**Setting.** In an N$_2$–O$_2$ discharge, electrons are lost by dissociative recombination,

$$e^- + \mathrm{NO}^+ \to \mathrm{N} + \mathrm{O}.$$

**Reference state**
- Maxwellian electrons, $T_e$ = 1 eV, density $n_e$ = 10¹⁰ cm$^{-3}$.
- Maxwellian ions, $T_i$ = 300 K, mass $M$ = 30 amu.
- Binary collisions; capture from the electron partial wave $l=0$.

Temperatures in formulas are in energy units: a value in kelvin is multiplied by $k_B$.

## Question

How does the unitarity ceiling on the recombination rate coefficient respond to each change below, the rest being held fixed?

- **A.** $T_e$ rises to 2 eV.
- **B.** Capture is open from $l=0$ and $l=1$.
- **C.** $T_i$ rises to 600 K.
- **D.** The electron distribution becomes Druyvesteyn, with the same mean energy. Here the ions are taken at rest before and after the change.
- **E.** $n_e$ rises to 2 × 10¹⁰ cm$^{-3}$. Give the ceiling on the loss frequency per ion as well.

## The ceiling

**One partial wave.** Let $v$ be the relative speed, $\mu=m_eM/(m_e+M)$ the reduced mass and $k=\mu v/\hbar$.

- For unit incident amplitude along $\hat k$, the ingoing wave in component $(l,m)$ has modulus $2\pi|Y_{lm}(\hat k)|/(kr)$ at large $r$, apart from its angular factor $Y_{lm}(\hat r)$. The Coulomb field changes its phase, not this modulus.
- Ingoing flux divided by incident flux density: $4\pi^2|Y_{lm}(\hat k)|^2/k^2$.
- Isotropic velocities: average over $\hat k$. Cross terms between different $(l,m)$ vanish by orthogonality, and $|Y_{lm}|^2$ averages to $1/4\pi$. Each component contributes $\pi/k^2$.
- There are $2l+1$ values of $m$. Let $P_l$ be the recombination probability averaged over $m$, spins and internal ion states. Flux conservation gives $P_l\le1$, so

$$\sigma_l=\frac{(2l+1)\pi}{k^2}P_l\le\frac{(2l+1)\pi\hbar^2}{\mu^2v^2}.$$

The spin average adds no factor: a mean of probabilities is at most 1.

**Thermal average.** Each component of the relative velocity is the difference of two independent normal variables. Its variance is

$$s^2=\frac{T_e}{m_e}+\frac{T_i}{M}.$$

Hence

$$\left\langle\frac1v\right\rangle=\int_0^\infty\frac{4\pi v\,e^{-v^2/2s^2}}{(2\pi s^2)^{3/2}}\,dv=\sqrt{\frac2\pi}\,\frac1s,$$

and, from $K_l=\langle\sigma_lv\rangle$,

$$\boxed{K_l\le K_l^{\max}=(2l+1)\frac{\sqrt{2\pi}\,\hbar^2}{\mu^2s}}$$

For $T_e=T_i=T$, $s^2=T/\mu$ and

$$K_l^{\max}=(2l+1)\sqrt{2\pi}\,\hbar^2\mu^{-3/2}T^{-1/2}.$$

Reference value: $K_0^{\max}$ = 8.01 × 10⁻⁸ cm$^3$ s$^{-1}$.

## Prediction by reasoning

**A. Down.** The maximum capture area scales as $v^{-2}$ and the encounter rate gains one factor $v$, so the ceiling follows $\langle1/v\rangle$. Thermal electron speeds scale as $\sqrt{T_e}$. With ion motion dropped, doubling $T_e$ divides the ceiling by $\sqrt2$.

**B. Up.** The new wave adds three components to the one already present. Each has the same maximum area, so the ceiling is multiplied by 4.

**C. Down, slightly.** Hotter ions widen the distribution of relative velocity. Their contribution to $s^2$ carries $1/M$, against $1/m_e$ for the electrons. The fractional change is therefore of order $m_e\Delta T_i/(MT_e)$.

**D. Down.** Let $E$ be the electron energy. The two energy densities are

$$f_M\propto\sqrt E\,e^{-E/T_e},\qquad f_D\propto\sqrt E\,e^{-E^2/w^2},$$

with $w$ set by the mean energy.

- $\ln(f_D/f_M)$ is a concave quadratic in $E$, so the densities cross at most twice.
- Equal normalisation requires a crossing. A single crossing would make the means differ. So there are two, with $f_D>f_M$ between them.
- Draw the straight line through the values of $E^{-1/2}$ at the crossings. By convexity, $E^{-1/2}$ lies below the line between them and above it outside.
- Thus $(f_D-f_M)(E^{-1/2}-\text{line})$ is negative except at the crossings. The line itself integrates to zero against $f_D-f_M$, because norm and mean agree.

Hence $\langle E^{-1/2}\rangle$, and with it the ceiling, falls.

**E. No change in $K_0^{\max}$; frequency ceiling up.** Density does not enter the bound on the binary rate coefficient. The loss frequency per ion is $\nu=n_eK_0$, so its ceiling doubles.

## Calculation

**A.** With both terms of $s^2$ kept,

$$\frac{K_A}{K_0^{\max}}=\sqrt{\frac{T_e/m_e+T_i/M}{T_e'/m_e+T_i/M}},$$

where $T_e'$ is the new electron temperature. The ratio is 0.707, and the ceiling becomes 5.66 × 10⁻⁸ cm$^3$ s$^{-1}$.

**B.** For all waves from 0 to $L$,

$$\sum_{l=0}^{L}(2l+1)=(L+1)^2.$$

With $L=1$ the ceiling on the summed rate coefficient is 3.20 × 10⁻⁷ cm$^3$ s$^{-1}$.

**C.** Expanding $1/s$ to first order in the ion term,

$$\frac{\Delta K}{K_0^{\max}}\simeq-\frac{m_e\,\Delta T_i}{2MT_e}.$$

The full expression for $s$ gives a fractional decrease of 2.36 × 10⁻⁷.

**D.** Write the Druyvesteyn speed density as proportional to $v^2e^{-(v/b)^4}$. The substitution $y=(v/b)^4$ gives

$$\left\langle\frac1v\right\rangle=\frac{\Gamma(1/2)}{b\,\Gamma(3/4)},\qquad \langle v^2\rangle=b^2\frac{\Gamma(5/4)}{\Gamma(3/4)}.$$

Equal mean energy means $\langle v^2\rangle=3T_e/m_e$. Eliminate $b$ and divide by the Maxwellian $\langle1/v\rangle=\sqrt{2m_e/(\pi T_e)}$:

$$\frac{K_D}{K_M}=\frac{\pi\,\Gamma(5/4)^{1/2}}{\sqrt6\,\Gamma(3/4)^{3/2}}.$$

The ratio is 0.900. The ceiling for ions at rest goes from $K_M$ = 8.01 × 10⁻⁸ cm$^3$ s$^{-1}$ to $K_D$ = 7.21 × 10⁻⁸ cm$^3$ s$^{-1}$.

The electron temperature $T_e$ is varied in the plot of the $l=0$ ceilings $K_M$ and $K_D$, with ions of mass 30 amu at rest; for the Druyvesteyn distribution, $T_e$ stands for two thirds of the mean energy. Both ceilings fall as $T_e^{-1/2}$, and at every $T_e$ the Druyvesteyn ceiling is 0.900 times the Maxwellian one.

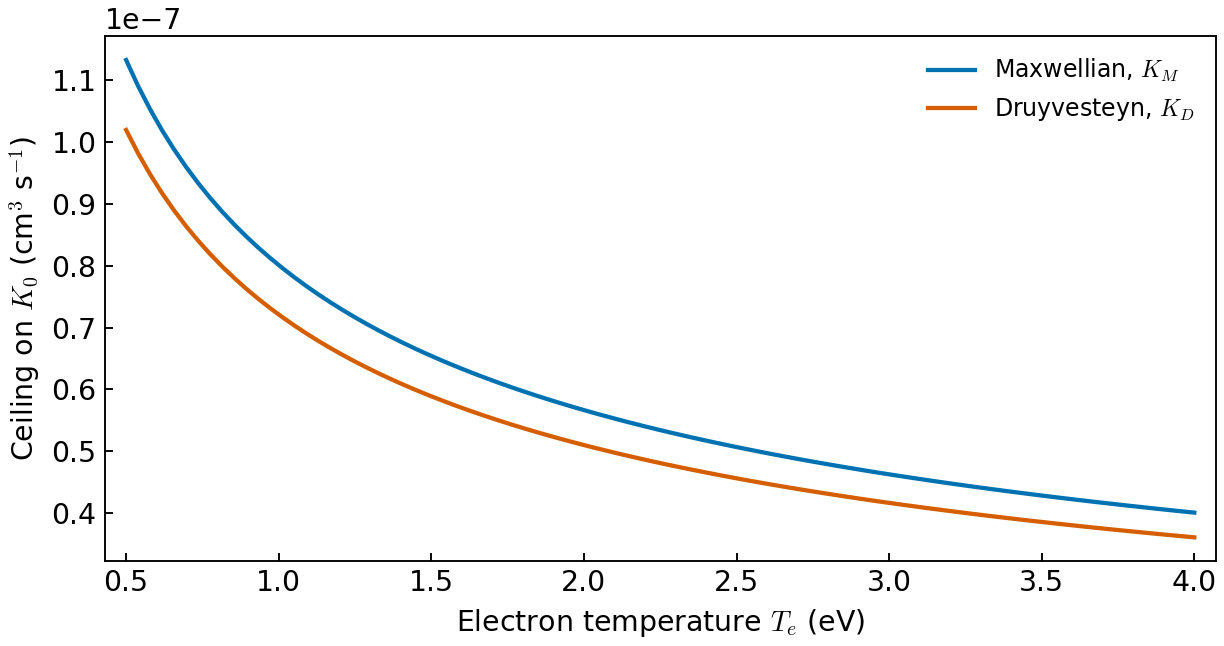

**E.** The ceiling on $\nu$ goes from 801 s$^{-1}$ to 1600 s$^{-1}$.

| Change | Quantity bounded | Change of ceiling (%) |
|---|---|---:|
| A: hotter electrons | $K_0$ | −29.3 |
| B: $l=1$ added | $K_0+K_1$ | 300 |
| C: hotter ions | $K_0$ | −2.36 × 10⁻⁵ |
| D: Druyvesteyn | $K_0$ | −9.99 |
| E: denser electrons | $\nu$ | 100 |

## From ceiling to rate

The actual coefficient is the average of $P_lv$ times the maximum area, and $P_l$ may depend on energy. A lower ceiling forces the actual coefficient down if its old value exceeds the new ceiling. If the old value lies below the new ceiling, the bound alone leaves the sign of the actual change open. A higher ceiling, as in B, permits a larger total coefficient without requiring $P_1$ to differ from zero.